# How much tantalum does the via sidewall gain when argon ions resputter the floor?

**Question.** A cylindrical through-silicon via has diameter $d$ = 1000 nm and depth $L$ = 5000 nm, so its aspect ratio is $a = L/d = 5$. Its floor carries a tantalum film. Argon ions arrive parallel to the via axis, strike the floor uniformly and miss the wall. The step removes $h$ = 40 nm from the floor film, which starts out thicker than that.

My model assumes that the sputtered atoms leave the floor with a cosine distribution, fly in straight lines and stick where they first land. The films are thin compared with $d$, and the wall deposit has the same atomic density $n$ as the floor film. I need at least 1 nm of added tantalum at every height of the wall. Does this step deliver it?

---

**Answer.** No. The wall gain averages 1.98 nm, but it falls steeply with height. It meets your requirement up to 1510 nm above the floor and drops to 0.038 nm at the mouth.

**Conventions.** Height $z$ runs upward from the floor, and $s = z/d$. The ion flux is $\Gamma$, the yield is $Y$ atoms per ion and the step lasts a time $t$, so $h = Y\Gamma t/n$. The wall gain $w(z)$ is the number of added atoms per wall area divided by $n$. It can therefore be smaller than an atomic diameter.

## A wrong attempt

**This attempt is wrong. Its fault is identified below.**

1. A fraction $F(L)$ of the sputtered atoms escapes through the mouth, where
$$F(z) = 1 + 2s^2 - 2s\sqrt{1+s^2}.$$
2. The rest lands on the wall. The floor area is $\pi d^2/4$ and the wall area is $\pi dL$, so the mean gain is
$$\bar w = h\,[1-F(L)]\,\frac{\pi d^2/4}{\pi dL} = h\,[1-F(L)]\,\frac{d}{4L}.$$
3. The wall therefore carries an added film of thickness $w(z) = \bar w$ at every height.
4. With the numbers above, $\bar w$ = 1.98 nm. This exceeds 1 nm, so the requirement is met along the whole wall.

## The symptom

Keep the floor and the ion dose, but make the via twice as deep. The attempt now predicts 0.998 nm instead of 1.98 nm, even at a point just above the floor.

That cannot be right. Atoms reach that point in straight lines from the floor, and any atom that lands higher up stays there. Extra wall above the point cannot change what lands on it, so $w(z)$ at a fixed height must not depend on $L$.

## The faulty line

Line 3 is at fault. Lines 1 and 2 count the atoms caught by the whole wall, and dividing by the wall area gives a correct mean. Nothing in that count says that the atoms are spread evenly. The local gain needs a separate count for each narrow ring of wall.

## The mended derivation

**Step 1: the fraction that reaches height $z$.** Draw the sphere that passes through the rim of the floor and through the circle where the wall meets the plane at height $z$. Its radius is
$$R = \tfrac12\sqrt{d^2+z^2}.$$
The floor disk and the disk at height $z$ each cut off an outer cap of height $c = R - z/2$ and area $2\pi Rc$.

A straight line that crosses both disks also meets both caps, and a line that joins the caps crosses both disks. For cosine emission, the rate carried by a bundle of lines is proportional to $\cos\theta\,dA\,d\Omega$, which has the same value on any surface the bundle crosses. The disks can therefore be replaced by the caps.

Two points on the sphere a distance $\ell$ apart have $\cos\theta_1 = \cos\theta_2 = \ell/(2R)$. The exchange per pair of area elements is then constant:
$$\frac{\cos\theta_1\cos\theta_2}{\pi\ell^2} = \frac{1}{4\pi R^2}.$$
Multiplying by both cap areas and dividing by the floor area gives
$$F(z) = \frac{(2\pi Rc)^2}{4\pi R^2}\,\frac{1}{\pi d^2/4} = \frac{4c^2}{d^2} = \left(\sqrt{1+s^2}-s\right)^2.$$
Expanding the square recovers the expression in line 1.

**Step 2: the gain of one ring.** Atoms that pass height $z$ but not height $z+dz$ land on the ring between them. The ring has area $\pi d\,dz$, so
$$w(z) = -h\,\frac{\pi d^2/4}{\pi d}\,\frac{dF}{dz} = -\frac{h}{4}\,\frac{dF}{ds}.$$
Differentiating the squared form gives $dF/ds = -2F/\sqrt{1+s^2}$, and hence
$$\boxed{\,w(z) = \frac{h}{2}\,\frac{\left(\sqrt{1+s^2}-s\right)^2}{\sqrt{1+s^2}}\,},\qquad s=\frac{z}{d}.$$

**Step 3: checks.**

- The depth $L$ does not appear in $w(z)$, so the symptom is gone.
- As $z\to0$, the result tends to $h/2$. A wall point just above the floor sees the floor fill half of its hemisphere, and by symmetry it receives half of the emitted flux.
- Since $\sqrt{1+s^2}-s = 1/(\sqrt{1+s^2}+s)$, the numerator falls with height while the denominator grows. The gain is therefore largest at the floor and smallest at the mouth.
- Averaging over the wall gives
$$\frac1L\int_0^L w\,dz = \frac{h\,d}{4L}\,[1-F(L)] = \bar w,$$
which is the mean in line 2.

## The size of the error at aspect ratio 5

The uniform film of the wrong attempt compares with the local gain as follows.

| Height $z/d$ | Local gain $w$ (nm) | Uniform claim $\bar w$ (nm) | $\bar w/w$ |
|---|---|---|---|
| 0 (floor edge) | 20 | 1.98 | 0.0990 |
| 1 | 2.43 | 1.98 | 0.816 |
| 2 | 0.498 | 1.98 | 3.97 |
| 3 | 0.167 | 1.98 | 11.9 |
| 5 (mouth) | 0.0385 | 1.98 | 51.5 |

The errors at the two ends have closed forms. Because $1-F(L) = 2a(\sqrt{1+a^2}-a)$, the mean is $\bar w = \tfrac h2(\sqrt{1+a^2}-a)$, and so
$$\frac{w(0)}{\bar w} = \sqrt{1+a^2}+a,\qquad \frac{\bar w}{w(L)} = 1+a^2+a\sqrt{1+a^2}.$$
For $a=5$, the uniform film understates the gain at the floor edge by a factor of 10.1 and overstates it at the mouth by a factor of 51.5.

Up to what height does the wall gain meet the requirement of 1 nm? The plot shows the local gain $w(z)$ on a logarithmic scale, together with the uniform claim $\bar w$ and the requirement, for $d$ = 1000 nm, $L$ = 5000 nm and $h$ = 40 nm. The local gain falls below the requirement at $z$ = 1510 nm and keeps falling towards the mouth, while the uniform claim stays above the requirement along the whole wall.

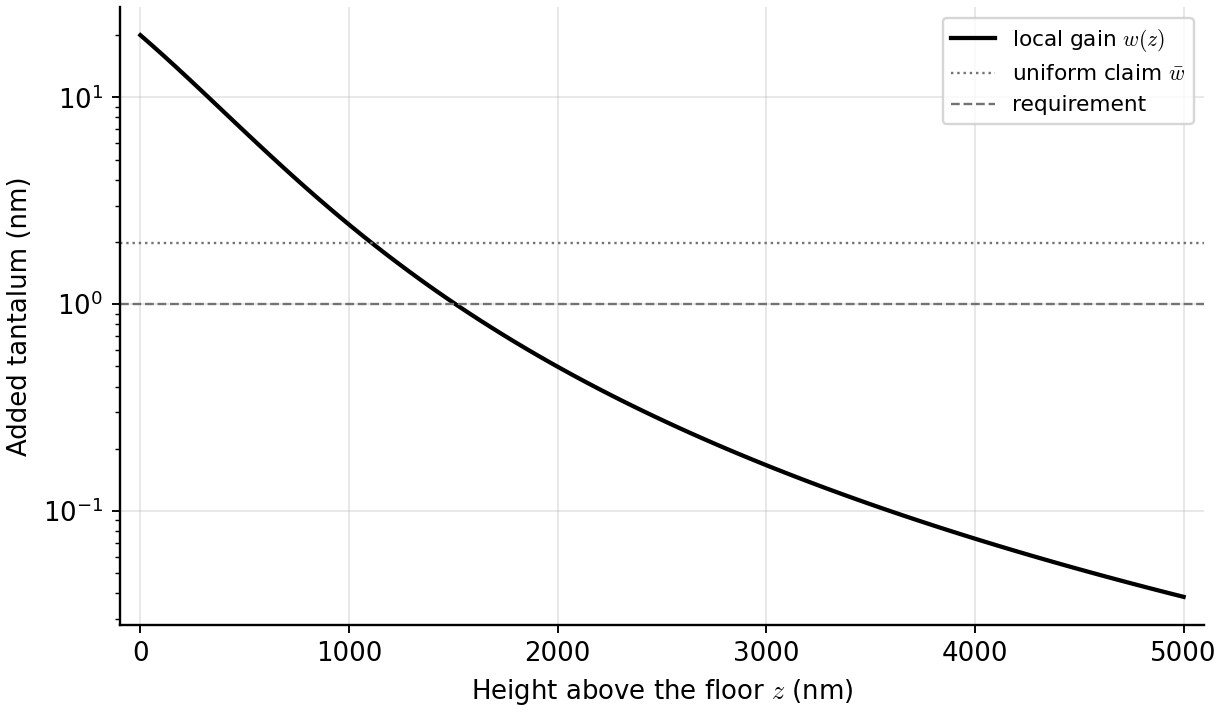

For your requirement, this means:

- The local gain equals the mean at $z$ = 1110 nm. The wall above that height, 77.8 % of its length, gains less than the mean.
- The gain equals 1 nm at $z$ = 1510 nm. The upper 69.8 % of the wall fails the requirement that the wrong attempt declared met.
- The lowest stretch of wall, one diameter high, catches 82.8 % of all the sputtered atoms.

Formally scaling the dose until the mouth gains 1 nm would require a floor loss of 1040 nm. That exceeds the via diameter and contradicts the thin-film premise, so within this model a longer resputtering step cannot meet your requirement.